# The electrostatic potential of a 1s charge cloud

## 1. Premises and conventions

I want the electrostatic potential of a point nucleus surrounded by electrons in a 1s Slater orbital, in closed form and at every distance. I work in SI units and write $e>0$ for the elementary charge and $\exp$ for the exponential function. The derivation rests on four premises.

**P1. The medium.** Space is filled by an infinite, homogeneous, isotropic and linear dielectric with a constant relative permittivity $\varepsilon_r$; vacuum is the case $\varepsilon_r=1$. The polarisation of the medium is contained in $\varepsilon_r$, so "charge" below means free charge. By Coulomb's law a charge $e$ produces at a distance $d$ the potential $k/d$, where

$$
k=\frac{e}{4\pi\varepsilon_0\varepsilon_r}. \tag{1}
$$

**P2. The nucleus.** A point charge $Ze$, with $Z>0$, is fixed at the origin.

**P3. The cloud.** There are $n$ electrons in the spatial orbital

$$
\psi(r)=\left(\frac{\zeta^3}{\pi}\right)^{1/2}\exp(-\zeta r), \tag{2}
$$

where the exponent $\zeta>0$ is an inverse length. Their mean charge density is $\rho_{\mathrm{el}}(r)=-ne\,|\psi(r)|^2$. The Pauli principle allows one electron, or two of opposite spin, in this orbital. Since $n$ enters as a factor in the density, I may also let it be a positive mean occupation.

**P4. The potential.** $V$ is the potential of the nucleus and of this mean density, with its zero at infinity. The density is frozen: a probe charge samples $V$ without changing the orbital.

By superposition these premises give

$$
V(r)=\frac{kZ}{r}+V_{\mathrm{el}}(r),\qquad V_{\mathrm{el}}(r)=-kn\,\Phi(r),\qquad
\Phi(r)=\int\frac{|\psi(s)|^2}{|\mathbf r-\mathbf s|}\,d^3s. \tag{3}
$$

Here $\mathbf r$ is the field point and $\mathbf s$ the source point. The density is unchanged by rotations about the origin, so $\Phi$ does not depend on the direction of $\mathbf r$. The problem is now to evaluate $\Phi$, which has the dimension of an inverse length.

## 2. The radial integrals

Every radial integral I need belongs to the family

$$
I_j(r)=\int_r^\infty s^j\exp(-as)\,ds,\qquad a>0,\quad j=0,1,2.
$$

Direct integration gives $I_0=\exp(-ar)/a$. For $j\ge1$ I integrate by parts. The boundary term at infinity vanishes because the exponential falls faster than the power grows, which leaves

$$
I_j(r)=\frac{r^j}{a}\exp(-ar)+\frac{j}{a}\,I_{j-1}(r).
$$

Applying this recursion once and then a second time, I obtain

$$
I_1(r)=\left(\frac ra+\frac1{a^2}\right)\exp(-ar),\qquad
I_2(r)=\left(\frac{r^2}{a}+\frac{2r}{a^2}+\frac{2}{a^3}\right)\exp(-ar). \tag{4}
$$

The density is the square of the orbital, so from here on $a=2\zeta$.

The probability of finding a given electron between the radii $s$ and $s+ds$ is $p(s)\,ds$, with

$$
p(s)=4\pi s^2|\psi(s)|^2=4\zeta^3s^2\exp(-2\zeta s). \tag{5}
$$

Its integral over all radii is $4\zeta^3I_2(0)=4\zeta^3\cdot2/(2\zeta)^3=1$, which confirms the normalisation in (2). The fraction of the cloud inside the radius $r$ is therefore one minus the fraction outside:

$$
P(r)=1-4\zeta^3I_2(r)=1-\left(1+2\zeta r+2\zeta^2r^2\right)\exp(-2\zeta r). \tag{6}
$$

Since $dP/dr=p(r)>0$ for $r>0$, this fraction rises monotonically from $P(0)=0$ towards one.

## 3. The angular integration

I put the polar axis along $\mathbf r$ and write $u$ for the cosine of the angle between $\mathbf r$ and $\mathbf s$. The law of cosines gives $|\mathbf r-\mathbf s|^2=r^2+s^2-2rsu$. The integrand in (3) is non-negative, so Tonelli's theorem lets me integrate in any order. The azimuth contributes $2\pi$, and with (5) I find

$$
\Phi(r)=\int_0^\infty p(s)\left[\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+s^2-2rsu}}\right]ds.
$$

For positive $r$ and $s$, an antiderivative of the inner integrand with respect to $u$ is $-\sqrt{r^2+s^2-2rsu}\,/(rs)$. The square root equals $r+s$ at $u=-1$ and $|r-s|$ at $u=1$. Hence

$$
\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+s^2-2rsu}}=\frac{(r+s)-|r-s|}{2rs}=
\begin{cases}1/r, & s\le r,\\ 1/s, & s\ge r.\end{cases} \tag{7}
$$

At $s=r$ the integrand has an inverse-square-root singularity at $u=1$, which is integrable, and the two branches agree.

Equation (7) divides the cloud into two parts. A shell inside the field point acts as if its charge sat at the origin. A shell outside the field point contributes a constant potential fixed by its own radius. Splitting the radial integral at $s=r$ accordingly, I get

$$
\Phi(r)=\frac{P(r)}{r}+\int_r^\infty\frac{p(s)}{s}\,ds. \tag{8}
$$

## 4. The closed form

The inner shells give, from (6),

$$
\frac{P(r)}{r}=\frac1r-\left(\frac1r+2\zeta+2\zeta^2r\right)\exp(-2\zeta r).
$$

The outer shells give, from (4) and (5),

$$
\int_r^\infty\frac{p(s)}{s}\,ds=4\zeta^3I_1(r)=\left(\zeta+2\zeta^2r\right)\exp(-2\zeta r). \tag{9}
$$

When I add these, the terms in $2\zeta^2r$ cancel and the constant terms in the brackets combine as $-2\zeta+\zeta=-\zeta$. What remains is

$$
\Phi(r)=\frac1r-\left(\zeta+\frac1r\right)\exp(-2\zeta r). \tag{10}
$$

I insert (10) into (3) and collect the two plain Coulomb terms, one from the nucleus and one from the cloud:

$$
\boxed{\,V(r)=k\left[\frac{Z-n}{r}+n\left(\zeta+\frac1r\right)\exp(-2\zeta r)\right]\,} \tag{11}
$$

This holds for every $r>0$ under P1 to P4. In vacuum and in Hartree atomic units, with lengths in bohr and potentials in hartree per elementary charge, $k=1$ and the potential is the square bracket itself.

The first term is the potential of the net charge $(Z-n)e$ placed at the nucleus. I call it the point-charge term $V_{\mathrm{pt}}$, and I call the remainder the penetration term:

$$
V_{\mathrm{pt}}(r)=\frac{k(Z-n)}{r},\qquad
V_{\mathrm{pen}}(r)=kn\left(\zeta+\frac1r\right)\exp(-2\zeta r). \tag{12}
$$

## 5. A check against Poisson's equation and Gauss's law

I now recover the charges from (11) by differentiation, without using the integrals above. For a spherically symmetric function and $r>0$, the Laplacian is $\nabla^2V=r^{-1}\,d^2(rV)/dr^2$. The product to be differentiated is

$$
rV=k\left[Z-n+n(1+\zeta r)\exp(-2\zeta r)\right],
$$

and its first two derivatives are

$$
\frac{d(rV)}{dr}=-kn\zeta\,(1+2\zeta r)\exp(-2\zeta r),\qquad
\frac{d^2(rV)}{dr^2}=4kn\zeta^3\,r\exp(-2\zeta r).
$$

Dividing by $r$ and using (1) and (2), I find

$$
\nabla^2V=4kn\zeta^3\exp(-2\zeta r)=4\pi kn\,|\psi|^2=-\frac{\rho_{\mathrm{el}}}{\varepsilon_0\varepsilon_r}. \tag{13}
$$

This is Poisson's equation for the cloud, with the sign and the factor that P1 and P3 require.

The outward radial field is $F=-dV/dr$, which I write as $F=(rV)/r^2-r^{-1}\,d(rV)/dr$. The same derivatives give

$$
F(r)=\frac{k}{r^2}\left[Z-n+n\left(1+2\zeta r+2\zeta^2r^2\right)\exp(-2\zeta r)\right]=\frac{k\,[Z-nP(r)]}{r^2}. \tag{14}
$$

The last form is Gauss's law, because $[Z-nP(r)]e$ is the charge inside the sphere of radius $r$. As $r\to0$ the flux $4\pi r^2F$ tends to $Ze/(\varepsilon_0\varepsilon_r)$, so the singularity at the origin is the point charge of P2. Finally, (11) vanishes at infinity. The difference of two potentials with the same sources and this boundary condition is harmonic everywhere and vanishes at infinity, so it is zero by the maximum principle. Equation (11) is therefore the unique solution.

## 6. The electronic potential at the nucleus

The two singular terms of (10) cancel at the origin. To see what is left I introduce the dimensionless distance $x=\zeta r$ and write

$$
\Phi=\zeta\,\frac{1-(1+x)\exp(-2x)}{x}.
$$

I multiply the series $\exp(-2x)=1-2x+2x^2-\tfrac43x^3+\tfrac23x^4+O(x^5)$ by $1+x$. The quadratic terms cancel, and

$$
(1+x)\exp(-2x)=1-x+\tfrac23x^3-\tfrac23x^4+O(x^5).
$$

Subtracting this from one and dividing by $x$ gives

$$
V_{\mathrm{el}}=-kn\zeta\left[1-\tfrac23x^2+\tfrac23x^3+O(x^4)\right],\qquad
\boxed{\,V_{\mathrm{el}}(0)=-kn\zeta\,} \tag{15}
$$

In vacuum and atomic units the electronic potential at the nucleus is thus $-n\zeta$. I reach the same value by setting $\mathbf r=0$ directly in (3), where $\Phi(0)$ becomes the mean inverse radius:

$$
\Phi(0)=\left\langle\frac1s\right\rangle=4\zeta^3I_1(0)=\frac{4\zeta^3}{(2\zeta)^2}=\zeta.
$$

The series (15) has no linear term, so the field of the cloud vanishes at the nucleus. Its quadratic term is $\tfrac23kn\zeta^3r^2$. Since $\nabla^2r^2=6$, the Laplacian of that term is $4kn\zeta^3$, in agreement with (13) as $r\to0$.

Differentiating (8), I find that the two contributions $p(r)/r$ cancel and $d\Phi/dr=-P(r)/r^2$, which is negative for $r>0$. The electronic potential therefore rises monotonically from $-kn\zeta$ at the nucleus towards zero at infinity. Close to the nucleus the total potential is

$$
V(r)=\frac{kZ}{r}-kn\zeta+O(r^2).
$$

Here the singular part $kn/r$ of the penetration term has restored the full nuclear charge $Z$ in place of the net charge $Z-n$.

## 7. What the multipole series leaves out

With orthonormal spherical harmonics $Y_{lm}$ and the total charge density $\rho$, nucleus included, I define the multipole moments about the nucleus and their series by

$$
Q_{lm}=\int\rho(\mathbf s)\,s^l\,Y_{lm}^*(\hat{\mathbf s})\,d^3s,\qquad
V_{\mathrm{mult}}(\mathbf r)=\frac{1}{\varepsilon_0\varepsilon_r}\sum_{l,m}\frac{Q_{lm}\,Y_{lm}(\hat{\mathbf r})}{(2l+1)\,r^{l+1}}.
$$

The density is spherical, and every harmonic with $l\ge1$ is orthogonal to a constant, so all those moments vanish. With $Y_{00}=1/\sqrt{4\pi}$ the monopole is $Q_{00}=(Z-n)e/\sqrt{4\pi}$. The whole series then reduces to $V_{\mathrm{mult}}=V_{\mathrm{pt}}$, and its error is the penetration term.

To locate the source of this error I substitute $P(r)=1-\int_r^\infty p(s)\,ds$ into (8) and compare the resulting potential with (12):

$$
V_{\mathrm{pen}}(r)=kn\int_r^\infty p(s)\left(\frac1r-\frac1s\right)ds. \tag{16}
$$

The penetration term thus comes from the part of the cloud that lies beyond the field point. The point-charge term assigns to that charge the potential $-k/r$ per electron, whereas (7) assigns it the weaker potential $-k/s$. The integrand of (16) is positive for $s>r$, so $V>V_{\mathrm{pt}}$ at every finite distance.

No series in inverse powers of $r$ represents this difference. For every integer $j\ge0$, equation (12) gives $r^jV_{\mathrm{pen}}\to0$ as $r\to\infty$. The coefficients of an asymptotic expansion in $1/r$ are these limits, taken in succession, so all of them are zero although the function is positive.

Distributing point multipoles over several sites does not supply the missing term either. The potential of a finite set of point multipoles satisfies Laplace's equation away from the sites. By (13), $\nabla^2V$ is positive at every $r>0$. The two potentials therefore cannot coincide throughout any open region.

## 8. Apparent charges and the range of penetration

I can assign a charge to the atom by asking which point charge at the nucleus gives the same potential at the distance $r$. In units of $e$ this is $q_V=rV/k$, and (11) gives

$$
q_V=Z-n+n\,\eta(x),\qquad \eta(x)=(1+x)\exp(-2x). \tag{17}
$$

If I match the field instead, the charge is $q_F=r^2F/k$, and (14) gives

$$
q_F=Z-n+n\left(1+2x+2x^2\right)\exp(-2x). \tag{18}
$$

Both tend to $Z$ at the nucleus and to $Z-n$ at infinity. In between they differ by

$$
q_F-q_V=n\,x\,(1+2x)\exp(-2x)>0,
$$

so no single point charge at the nucleus reproduces both the potential and the field at a finite distance.

The function $\eta$ is the ratio of the penetration term to $kn/r$, the magnitude of the potential that the electrons would produce if they were collapsed onto the nucleus. Its derivative is $d\eta/dx=-(1+2x)\exp(-2x)$, so it falls monotonically from one to zero. This settles the sign of the potential. For $Z\ge n$, equation (17) shows that $V$ is positive at every distance. For $Z<n$, the potential is positive near the nucleus, passes through zero once, where $\eta=1-Z/n$, and is negative beyond that radius.

The same monotonicity defines a range for the penetration term. For a tolerance $\delta$ between zero and one, the equation

$$
(1+x_\delta)\exp(-2x_\delta)=\delta \tag{19}
$$

has a single positive root, and $\eta<\delta$ at all distances beyond $r_\delta=x_\delta/\zeta$. For $x>0$ I have $1<1+x<\exp(x)$, and hence $\exp(-2x)<\eta<\exp(-x)$. Taking logarithms at the root brackets it:

$$
\tfrac12\ln\frac1\delta<x_\delta<\ln\frac1\delta. \tag{20}
$$

The range is proportional to the orbital size $1/\zeta$ and grows logarithmically as the tolerance is tightened.

## 9. The exponent of a hydrogenic donor

So far $\zeta$ has been a free parameter. To fix it for a donor in a semiconductor I add two premises.

**D1.** The host is the dielectric of P1. Relative to the neutral host, the donor ion is a point charge $+e$, and it binds one electron. Thus $Z=n=1$.

**D2.** The electron moves in a single isotropic, parabolic band with effective mass $m^*$. Its envelope function $\psi$ is the ground state of the effective-mass equation below, and I take $-e|\psi|^2$ as its charge density.

The potential energy of the electron in the field of the ion is $-ek/r$. With the energy $E$ measured from the band edge, the equation is

$$
-\frac{\hbar^2}{2m^*}\nabla^2\psi-\frac{ek}{r}\,\psi=E\,\psi. \tag{21}
$$

For the orbital (2), the radial Laplacian gives $\nabla^2\psi=(\zeta^2-2\zeta/r)\,\psi$. Substituting this and dividing by $\psi$, I obtain

$$
-\frac{\hbar^2\zeta^2}{2m^*}+\left(\frac{\hbar^2\zeta}{m^*}-ek\right)\frac1r=E.
$$

The right side is independent of $r$, so the coefficient of $1/r$ must vanish. That condition fixes the exponent, and the constant term fixes the binding energy $E_b=-E$:

$$
\frac1\zeta=a^*=\frac{\hbar^2}{m^*ek}=a_0\,\varepsilon_r\,\frac{m_e}{m^*},\qquad
E_b=\frac{\hbar^2\zeta^2}{2m^*}=\frac{ek}{2a^*}. \tag{22}
$$

Here $m_e$ is the electron mass and $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$ is the Bohr radius. The orbital (2) is normalisable and has no node, so it is the ground state of (21). Premise P3 is therefore satisfied with $\zeta=1/a^*$.

For the neutral donor the point-charge term vanishes, and the whole potential is the penetration term:

$$
V(r)=k\left(\frac1{a^*}+\frac1r\right)\exp\left(-\frac{2r}{a^*}\right),\qquad
V_{\mathrm{el}}(0)=-\frac{k}{a^*}=-\frac{2E_b}{e}. \tag{23}
$$

The product $eV_{\mathrm{el}}(0)$ is the energy of the ion in the potential of the cloud, which is also the mean potential energy of the electron in the field of the ion. By (23) it equals $2E$, as the virial theorem requires for a bound state in a Coulomb potential.

## 10. Numerical illustration: a model donor in silicon

For the permittivity I take the static dielectric constant of silicon, $\varepsilon_r$ = 11.7, a compiled value for 300 K listed by the Ioffe Institute. For the mass I assume the round isotropic value $m^*/m_e$ = 0.3. The results below depend on this assumed parameter and belong to the model defined by D1 and D2.

Equation (1) gives $k$ = 123 mV nm. Equation (22) then gives the radius $a^*$ = 2.06 nm, the exponent $\zeta$ = 0.485 nm⁻¹ and the binding energy $E_b$ = 29.8 meV. By (23), the electronic potential at the donor nucleus is $V_{\mathrm{el}}(0)$ = −59.6 mV.

At five chosen distances I evaluate the potential $k/r$ of the bare ion, the electronic potential from (3) and (10), the total potential from (23), and the two apparent charges from (17) and (18).

| $r$ (nm) | $k/r$ (mV) | $V_{\mathrm{el}}$ (mV) | $V$ (mV) | $q_V$ | $q_F$ |
|---|---|---|---|---|---|
| 1 | 123 | −53.7 | 69.3 | 0.563 | 0.925 |
| 2 | 61.5 | −44.1 | 17.4 | 0.283 | 0.693 |
| 4 | 30.8 | −28.9 | 1.87 | 0.0609 | 0.257 |
| 6 | 20.5 | −20.3 | 0.239 | 0.0117 | 0.0708 |
| 10 | 12.3 | −12.3 | 0.00445 | 3.62 × 10⁻⁴ | 0.00357 |

Since $Z=n=1$, the column $q_V$ equals $\eta$ and is the fraction of the bare ion's potential that the cloud leaves unscreened. The column $q_F$ equals $1-P$ and is the fraction of the cloud beyond the field point.

By P4, a probe charge $+e$ held at 4 nm from the donor has the electrostatic energy $eV$ = 1.87 meV, which is 6.28 percent of the binding energy. The multipole series gives zero for this energy, because every moment of the neutral donor vanishes.

For the tolerance $\delta$ = 0.01, the bounds (20) are 2.30 and 4.61, and the root of (19) is $x_\delta$ = 2.995. The potential of the neutral model donor is therefore below the fraction 0.01 of the bare ion's potential at all distances beyond $r_\delta$ = 6.18 nm, where it has fallen to 0.199 mV.

Adding the potentials of the ion and the cloud gives the total (23), and I plot the magnitudes of all three on a logarithmic scale for $\varepsilon_r$ = 11.7 and $m^*/m_e$ = 0.3. Near the nucleus $-V_{\mathrm{el}}$ levels off at $k/a^*$ = 59.6 mV, so the bare ion dominates. Farther out $-V_{\mathrm{el}}$ approaches $k/r$, and their difference $V$, which the multipole series misses entirely, falls almost exponentially and drops below the fraction 0.01 of $k/r$ at the marked distance $r_\delta$.

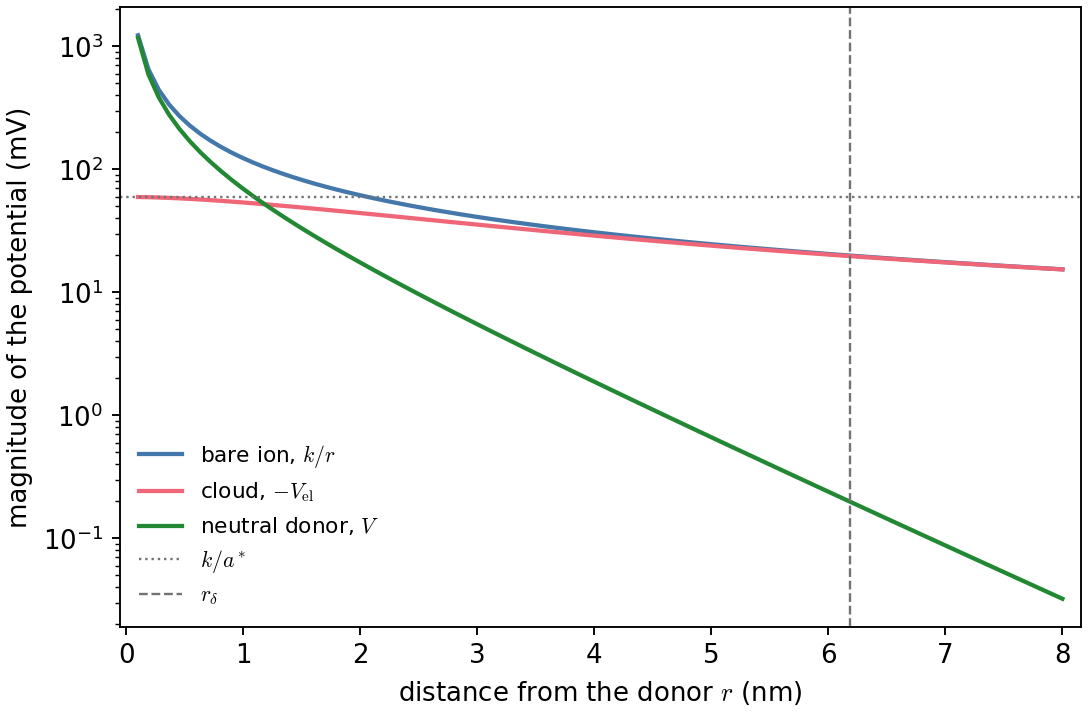

